\paragraph{On the statement.}
A gas of homonuclear molecules $X_2$ at pressure $p$ and temperature $T$ is in equilibrium with a solid surface on which it is bound as single atoms. The surface energy is then
\begin{equation}\label{eq:result}
\gamma(p)=\gamma_0-N_s kT\,\ln\bigl(1+\sqrt{Kp}\,\bigr).
\end{equation}
Here $\gamma_0$ is the surface energy of the bare surface at the same temperature, $N_s$ the number of adsorption sites per area, $k$ Boltzmann's constant, and $K$ the equilibrium constant of the reaction in which one molecule and two empty sites become two occupied sites.

\paragraph{On the premises.}
Equation~\eqref{eq:result} follows from five premises, which are also its range of validity.
\begin{enumerate}
\item The surface is planar, has area $A$ and carries $M=N_sA$ equivalent sites. The limit of large $M$ is taken at fixed $N_s$.
\item A site is empty or holds one atom. Its energy levels do not depend on the occupation of other sites, and adsorption neither creates nor destroys sites.
\item The solid is a one-component crystal with fixed lattice spacing. $X$ neither dissolves in it nor etches it, and $\gamma_0$, $N_s$ and the levels of a site do not depend on $p$.
\item The gas is a classical ideal gas, uniform up to the surface and large enough to act as a reservoir. The partial pressure of $X_2$ is $p$, and nothing else adsorbs.
\item Exchange with the gas and rearrangement of the atoms among the sites have both reached equilibrium.
\end{enumerate}

\paragraph{On which energy $\gamma$ is.}
Place a dividing plane parallel to the surface so that the excess number of atoms of the solid is zero. The excess of an extensive quantity is its value for the whole system minus the values for uniform solid and uniform gas continued up to that plane. By premises 3 and 4 the excess of $X$ is the number $n$ of adsorbed atoms. Let $F^s$ be the excess Helmholtz energy and $\mu_X$ the chemical potential of $X$ per atom.

When new area is made at fixed temperature, volumes and chemical potentials, the reversible work is the change in the grand potential. The bulk parts of this potential are proportional to the two volumes and stay fixed. The work is therefore the change in the excess part, which defines $\gamma$:
\begin{equation}\label{eq:def}
\gamma A=F^s-\mu_X n .
\end{equation}
The term $-\mu_X n$ is the change in free energy of the reservoir that supplies the atoms. New area means more sites at the same lattice spacing, so no work of stretching enters.

\paragraph{On the zero of energy.}
Give zero energy to an empty site and to a molecule at rest in its lowest internal level. Let $D$ be the energy released when such a molecule becomes two adsorbed atoms, each in its lowest level. Thus $D$ includes the zero-point energies and the cost of breaking the molecular bond, and $D>0$ means that adsorption releases energy. The lowest level of one adsorbed atom lies at $-D/2$. The partition function $q$ of an occupied site, relative to an empty one, and the corresponding free energy $f_a$ are
\begin{equation}\label{eq:q}
q=z_a\,e^{D/2kT},\qquad f_a=-kT\ln q=-\frac{D}{2}-kT\ln z_a ,
\end{equation}
where $z_a$ is the sum over levels measured from the lowest one.

\paragraph{On the chemical potential of an atom in a gas of molecules.}
For $N_g$ molecules of mass $m$ in a volume $V$ the partition function is $(Vz_g/\lambda^3)^{N_g}/N_g!$, where $z_g$ is the internal partition function and $\lambda=h/\sqrt{2\pi mkT}$, with $h$ Planck's constant. Differentiate the Helmholtz energy with respect to $N_g$, using Stirling's formula, and insert $pV=N_gkT$:
\begin{equation}\label{eq:gas}
\mu_{X_2}=kT\ln\frac{p}{p_g},\qquad p_g=\frac{kT\,z_g}{\lambda^3}.
\end{equation}
Moving one molecule from the gas to the surface changes the total free energy by $2\mu_X-\mu_{X_2}$. At equilibrium this change vanishes, so
\begin{equation}\label{eq:mu}
\mu_X=\tfrac12\mu_{X_2}=kT\ln\sqrt{p/p_g}.
\end{equation}
The argument uses the stoichiometry and needs no free atoms in the gas. The factor $\tfrac12$ in Eq.~\eqref{eq:mu} is the source of the square root in Eq.~\eqref{eq:result}.

\paragraph{On the counting.}
The sites are distinguishable by position and the atoms are identical, so $n$ atoms can be placed in $\binom{M}{n}$ ways. By premise 2 each arrangement has the weight $q^n$. Hence
\begin{equation}\label{eq:F}
F^s(n)=\gamma_0A-kT\ln\left[\binom{M}{n}q^n\right].
\end{equation}
The reservoir lets $n$ fluctuate with a probability proportional to $\exp[-(F^s-\mu_Xn)/kT]$. The excess grand potential is $-kT$ times the logarithm of the sum of these weights, and the binomial theorem does the sum:
\begin{equation}\label{eq:Xi}
\gamma A=\gamma_0A-kT\ln\Xi,\qquad
\Xi=\sum_{n=0}^{M}\binom{M}{n}x^n=(1+x)^M ,
\end{equation}
with
\begin{equation}\label{eq:x}
x=q\,e^{\mu_X/kT}=e^{(\mu_X-f_a)/kT}.
\end{equation}
Each factor $1+x$ belongs to one site: $1$ is the weight of the empty state and $x$ that of the occupied state. Inserting Eq.~\eqref{eq:mu} gives
\begin{equation}\label{eq:K}
x=\sqrt{Kp},\qquad K=\frac{q^2}{p_g}=\frac{\lambda^3}{kT}\,\frac{z_a^2}{z_g}\,e^{D/kT}.
\end{equation}
Division of Eq.~\eqref{eq:Xi} by $A$ now yields Eq.~\eqref{eq:result}. Since $x>0$ at any $p>0$, the gas lowers $\gamma$ for either sign of $D$.

The constant $K$ depends on $T$ and not on $p$, and it has the dimension of an inverse pressure. If the reaction is written for half a molecule and one site, its constant is $K^{1/2}$, and the same $x$ reads $K^{1/2}p^{1/2}$.

\paragraph{On atoms that arrive in pairs.}
A surface that starts bare and exchanges whole molecules holds an even number of atoms, whereas Eq.~\eqref{eq:Xi} sums over all $n$. Adding the binomial expansions of $(1+x)^M$ and $(1-x)^M$ cancels the odd terms and doubles the even ones, so
\begin{equation}\label{eq:even}
\Xi_{\mathrm{even}}=(1+x)^M\,\frac{1+r^M}{2},\qquad r=\frac{1-x}{1+x}.
\end{equation}
For $x>0$ we have $|r|<1$. The restriction adds $-(kT/A)\ln[(1+r^M)/2]$ to $\gamma$, and this tends to zero in the limit of premise 1. Arrival in pairs therefore leaves Eq.~\eqref{eq:result} unchanged.

\paragraph{On the coverage.}
The coverage $\theta$ is the mean fraction of occupied sites. The operation $x\,\partial/\partial x$ multiplies each term of $\Xi$ by its $n$, so
\begin{equation}\label{eq:theta}
\theta=\frac{x}{M}\frac{\partial\ln\Xi}{\partial x}=\frac{x}{1+x}=\frac{\sqrt{Kp}}{1+\sqrt{Kp}} .
\end{equation}
This is Langmuir's isotherm for dissociative adsorption. Half the sites are filled at $p=1/K$. The coverages $1/10$ and $9/10$ need $x=1/9$ and $x=9$, so the pressures at which they are reached differ by the factor $9^4$. Since $1-\theta=1/(1+x)$, the lowering $\Pi=\gamma_0-\gamma$ can also be written
\begin{equation}\label{eq:Pi}
\Pi=N_skT\ln(1+x)=-N_skT\ln(1-\theta).
\end{equation}

\paragraph{On where the binding energy has gone.}
The last form of Eq.~\eqref{eq:Pi} contains no $D$. To see the cancellation, treat $\theta=n/M$ as a free variable in Eqs.~\eqref{eq:def} and \eqref{eq:F}. With Stirling's formula the excess grand potential per area is
\begin{equation}\label{eq:omega}
\omega(\theta)=\gamma_0+N_s\theta f_a+N_skT\bigl[\theta\ln\theta+(1-\theta)\ln(1-\theta)\bigr]-N_s\theta\mu_X .
\end{equation}
The three terms after $\gamma_0$ are the free energy of the bound atoms, the contribution of the entropy of their arrangement, and the reservoir term. Use $f_a-\mu_X=-kT\ln x$ and collect the terms proportional to $\theta$:
\begin{equation}\label{eq:regroup}
\omega(\theta)=\gamma_0+N_skT\left\{\theta\left[\ln\frac{\theta}{1-\theta}-\ln x\right]+\ln(1-\theta)\right\}.
\end{equation}
The derivative $d\omega/d\theta$ is $N_skT$ times the square bracket in Eq.~\eqref{eq:regroup}, and the second derivative $N_skT/[\theta(1-\theta)]$ is positive. The minimum thus lies where the bracket vanishes, which is Eq.~\eqref{eq:theta}, and its value is $\gamma_0+N_skT\ln(1-\theta)$. The binding energy acts by fixing the coverage reached at a given pressure. Because $x\propto e^{D/2kT}$,
\begin{equation}\label{eq:dD}
\left(\frac{\partial\gamma}{\partial D}\right)_{T,p}=-\tfrac12N_s\theta .
\end{equation}

The minimum corresponds to the largest term of $\Xi$, yet it gives the same $\gamma$ as the whole sum. The reason is that a sum of $M+1$ positive terms lies between its largest term and $M+1$ times that term. The two values of $\gamma$ differ by at most $(kT/A)\ln(M+1)$, which tends to zero for large $M$.

\paragraph{On the slope and the Gibbs adsorption equation.}
From Eq.~\eqref{eq:x}, $\partial x/\partial\mu_X=x/kT$ at fixed $T$. Differentiating Eq.~\eqref{eq:Pi} then gives $d\gamma=-N_s\theta\,d\mu_X$, the Gibbs adsorption equation with the excess $N_s\theta$. By Eq.~\eqref{eq:mu}, $d\mu_X=\tfrac12kT\,d\ln p$, and therefore
\begin{equation}\label{eq:slope}
\frac{\partial\gamma}{\partial\ln p}=-\tfrac12N_skT\,\theta,\qquad
\frac{\partial^2\gamma}{\partial(\ln p)^2}=-\tfrac14N_skT\,\theta(1-\theta).
\end{equation}
The unit of $p$ drops out of these derivatives. They show that $\gamma$ is a decreasing, concave function of $\ln p$. Counting in molecules gives the same slope, since the excess is then $N_s\theta/2$ and $d\mu_{X_2}=kT\,d\ln p$. In either count the factor $\tfrac12$ enters once.

The steps can be reversed to obtain $\gamma$ from the isotherm. With $dp/p=2\,dx/x$,
\begin{equation}\label{eq:int}
\Pi=\tfrac12N_skT\int_0^p\theta(p')\,\frac{dp'}{p'}
=N_skT\int_0^x\frac{dx'}{1+x'}=N_skT\ln(1+x).
\end{equation}
The integral converges at its lower end because $\theta$ vanishes as $\sqrt p$. The condition $\gamma(0)=\gamma_0$ fixes the constant of integration.

\paragraph{On low coverage.}
The last integrand in Eq.~\eqref{eq:int} lies between $1/(1+x)$ and $1$, so
\begin{equation}\label{eq:low}
N_skT\,\theta<\Pi<N_skT\sqrt{Kp}.
\end{equation}
The ratio of the two bounds is $1+x$, and they merge as $Kp\to0$. In that limit the lower bound gives $\Pi A=nkT$, the equation of state of a two-dimensional ideal gas of $n$ atoms. The upper bound shows that the lowering begins as the square root of the pressure.

\paragraph{On high coverage.}
Write $\ln(1+x)=\ln x+\ln(1+1/x)$. Equation~\eqref{eq:result} becomes
\begin{equation}\label{eq:high}
\gamma=\gamma_0-\tfrac12N_skT\ln(Kp)-\delta,\qquad
\delta=N_skT\ln\left(1+\frac{1}{\sqrt{Kp}}\right).
\end{equation}
Since $\ln(1+y)<y$ for $y>0$, the remainder obeys $0<\delta<N_skT/\sqrt{Kp}$. Against $\ln p$, the surface energy thus approaches a straight line from below, with the slope
\begin{equation}\label{eq:limit}
\lim_{Kp\to\infty}\frac{\partial\gamma}{\partial\ln p}=-\tfrac12N_skT .
\end{equation}
At high coverage $\gamma$ falls by $\tfrac12N_skT$ for each unit increase in $\ln p$, or by $\tfrac12N_skT\ln10$ for each tenfold increase in $p$. This slope does not contain $K$. The straight line reaches $\gamma_0$ at $p=1/K$, where $\gamma$ itself lies $N_skT\ln2$ lower.

The fall continues although the sites are nearly all filled. By Eq.~\eqref{eq:x} the straight line is $\gamma_0+N_s(f_a-\mu_X)$, which is Eq.~\eqref{eq:omega} at $\theta=1$. The free energy $f_a$ of a bound atom stays constant, while $\mu_X$ rises with $p$. Each new piece of surface takes its atoms from a reservoir of higher chemical potential and so costs less work.

\paragraph{On what the factor one half shows.}
The limiting slope is $-kT$ times the number of molecules per area that a full layer removes from the gas. Suppose instead that the sites were grouped into $N_s/2$ independent pairs per area, each either empty or holding both atoms of a molecule. The counting of Eq.~\eqref{eq:Xi} would give each filled pair a weight $K'p$, with a constant $K'$, and so $\Pi=\tfrac12N_skT\ln(1+K'p)$. This has the same limiting slope, but it starts linearly in $p$. The two countings therefore differ in the power of $p$ at low pressure, and Eq.~\eqref{eq:limit} by itself does not distinguish them.

\paragraph{On the sign of $\gamma$.}
Equation~\eqref{eq:result} has no lower bound. For $\gamma_0>0$ it gives a positive $\gamma$ as long as
\begin{equation}\label{eq:positive}
Kp<\left(e^{\gamma_0/N_skT}-1\right)^2 .
\end{equation}
At higher pressure, making more surface would lower the grand potential. The fixed planar area of premise 1 would then be a constraint imposed on the solid.

\paragraph{On evaluating $K$.}
A value of $K$ needs further premises about the levels. Let an adsorbed atom be three harmonic oscillators with quanta $\epsilon_1,\epsilon_2,\epsilon_3$, and let it leave the vibrations of the solid unchanged. Let the molecule be a harmonic oscillator with quantum $\epsilon_g$ and a rigid rotor with levels $k\Theta_rJ(J+1)$, treated classically. Let each species have a single nondegenerate electronic level. Each oscillator contributes a geometric series. The rotor contributes the integral of $(2J+1)e^{-J(J+1)\Theta_r/T}$ over $J\ge0$, which is $T/\Theta_r$, divided by the symmetry number $2$ of a molecule with identical nuclei:
\begin{equation}\label{eq:z}
z_a=\prod_{i=1}^{3}\frac{1}{1-e^{-\epsilon_i/kT}},\qquad
z_g=\frac{T}{2\Theta_r}\,\frac{1}{1-e^{-\epsilon_g/kT}} .
\end{equation}
No zero-point factors appear, because they are contained in $D$. A nuclear spin $I$ would multiply $z_a$ by $2I+1$ and $z_g$ by $(2I+1)^2$. These factors cancel in $z_a^2/z_g$ and are omitted from both.

\paragraph{On the temperature.}
The prefactor $N_skT$ grows with $T$, but $K$ changes as well. Take $N_s$, $D$, $\Theta_r$ and the quanta to be independent of $T$. An oscillator has the mean thermal energy $u(\epsilon)=\epsilon/(e^{\epsilon/kT}-1)$, which is $kT^2$ times the temperature derivative of the logarithm of its partition function. The remaining prefactor in Eq.~\eqref{eq:K}, including the rotor, varies as $T^{-7/2}$. Hence
\begin{equation}\label{eq:Q}
\frac{d\ln K}{dT}=-\frac{Q}{kT^2},\qquad
Q=D+\tfrac72kT+u(\epsilon_g)-2\sum_{i=1}^{3}u(\epsilon_i).
\end{equation}
The heat of adsorption $Q$ is the enthalpy of a gas molecule minus the energy of two adsorbed atoms. With $\partial\ln x/\partial T=-Q/2kT^2$ at fixed $p$, Eq.~\eqref{eq:Pi} gives
\begin{equation}\label{eq:dT}
\left(\frac{\partial\Pi}{\partial T}\right)_p=N_sk\left[\ln(1+x)-\frac{\theta Q}{2kT}\right].
\end{equation}
Heating at fixed pressure reduces the lowering whenever $\theta Q>2kT\ln(1+x)$.

\paragraph{On the numbers: a model of H$_2$ on Si(100).}
Take $T=1000$~K and a hydrogen atom of mass 1.008~amu, so that $m$ is twice this. The model obeys the premises above and has the following assumed parameters: $N_s=7$~nm$^{-2}$, $\gamma_0=1400$~mJ/m$^2$ and $D=2.0$~eV; for the adsorbed atom, one stretching quantum of 0.26~eV and two bending quanta of 0.08~eV; for the molecule, $\epsilon_g=0.5$~eV and $\Theta_r=85$~K. All the results below belong to this model.

The thermal energy is $kT=86.2$~meV and the thermal wavelength is $\lambda=0.0389$~nm. Equation~\eqref{eq:z} gives $z_a=2.87$ and $z_g=5.90$, and Eq.~\eqref{eq:K} gives $K=0.0716$~Pa$^{-1}$. Half coverage is reached at 14.0~Pa. The coverage is $1/10$ at 0.172~Pa and $9/10$ at 1.13~kPa. The scale of the lowering is $N_skT=96.6$~mJ/m$^2$. Equations~\eqref{eq:theta}, \eqref{eq:result} and \eqref{eq:slope} give the following values, all of which satisfy Eq.~\eqref{eq:positive}.

\begin{center}
\begin{tabular}{rrrr}
\hline
$\log_{10}(p/\mathrm{Pa})$ & $\theta$ & $\gamma$ (mJ/m$^2$) & $-\partial\gamma/\partial\ln p$ (mJ/m$^2$)\\
\hline
$-1$ & 0.078 & 1392 & 3.8\\
$0$ & 0.211 & 1377 & 10.2\\
$1$ & 0.458 & 1341 & 22.1\\
$2$ & 0.728 & 1274 & 35.2\\
$3$ & 0.894 & 1183 & 43.2\\
$4$ & 0.964 & 1079 & 46.6\\
$5$ & 0.988 & 970 & 47.8\\
\hline
\end{tabular}
\end{center}

At $p=10$~kPa the chemical potential is $\mu_X=-0.808$~eV, against $f_a=-1.091$~eV, so $x=26.8$. In Eq.~\eqref{eq:omega} the bound atoms contribute $-1179.5$~mJ/m$^2$, their arrangement $-15.0$~mJ/m$^2$ and the reservoir $+873.3$~mJ/m$^2$. The net lowering is $\Pi=321.2$~mJ/m$^2$, or 22.9 per cent of $\gamma_0$. The straight line of Eq.~\eqref{eq:high} accounts for all of it except $\delta=3.5$~mJ/m$^2$. With $Q=2.07$~eV, Eq.~\eqref{eq:dT} gives $\partial\Pi/\partial T=-0.796$~mJ/(m$^2$\,K), so heating at this pressure moves $\gamma$ back towards $\gamma_0$.

The last column of the table approaches the limit $\tfrac12N_skT=48.3$~mJ/m$^2$ of Eq.~\eqref{eq:limit}. Between the last two rows $\gamma$ falls by 108.9~mJ/m$^2$, within 3 per cent of the limiting fall of 111.3~mJ/m$^2$ for each tenfold increase in hydrogen pressure.

At what pressure does this steady fall set in? The plot shows $\gamma$ from Eq.~\eqref{eq:result} against $p$ on a logarithmic axis for the model at $T=1000$~K, together with the straight line $\gamma_0-\tfrac12N_skT\ln(Kp)$ of Eq.~\eqref{eq:high}. The surface energy stays near $\gamma_0$ at low pressure, bends over around $p=1/K=14.0$~Pa, where it lies $N_skT\ln2=67.0$~mJ/m$^2$ below the line, and then approaches the line from below as the sites fill.

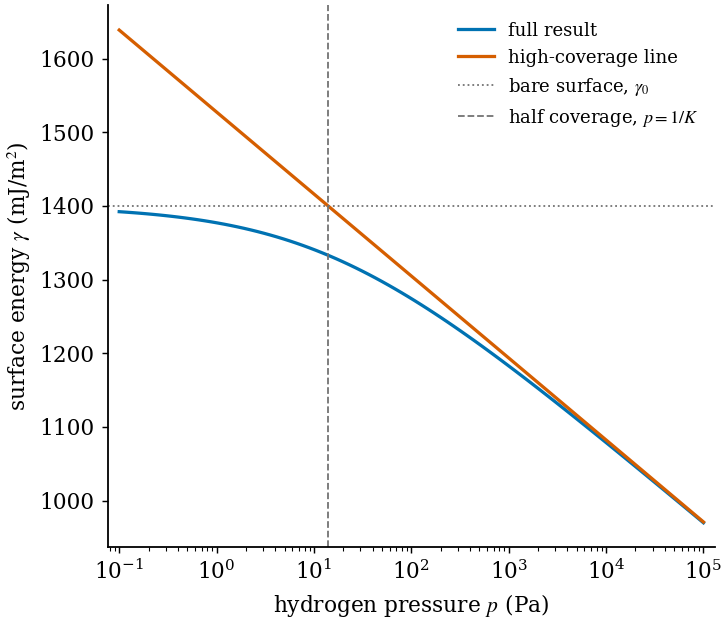

